# Why the target's size drops out of the capture rate

A charged point defect absorbs every oppositely charged mobile defect that reaches the distance $R$. In a steady state, the same total current crosses every surrounding sphere. Diffusion and drift share it, in proportions that change with $r$. The length $r_c$ is where the attraction equals $kT$. The curves come from a continuum model of an isolated, unscreened pair.

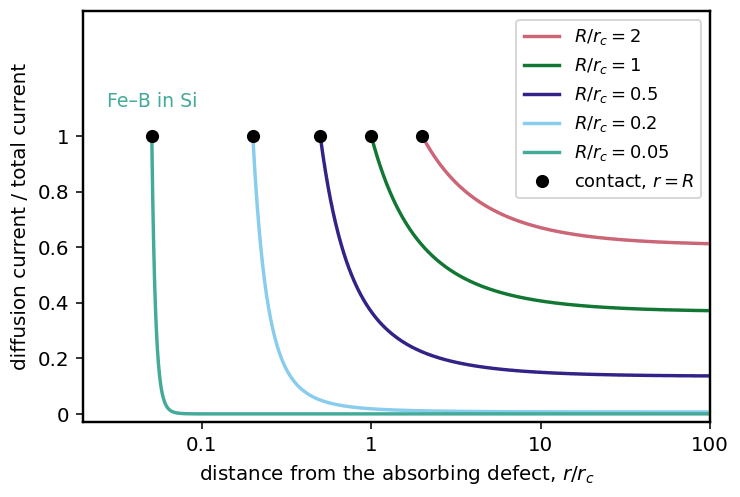

## Reading the rate at the right-hand edge

At contact the mobile density is zero, so drift carries nothing. Far away the density is $c_\infty$, and drift delivers $4\pi D r_c c_\infty$, where $D$ is the diffusion coefficient. This supply doesn't contain $R$. If diffusion's far share is $s$, the capture coefficient (current divided by $c_\infty$) is

$$K=\frac{4\pi D r_c}{1-s}.$$

The salmon curve levels off near $s=0.61$, giving $K\approx2.6\times4\pi D r_c$. Repeat this for green and dark blue: each halving of $R$ costs less. Then compare the right-hand ends of light blue and teal. Their targets differ fourfold in radius, but their rates hardly differ: drift from afar now sets the supply.

For iron and boron in silicon, the steep fall spans less than one atomic hop, so its shape isn't literal; hopping changes the rate by only a few percent.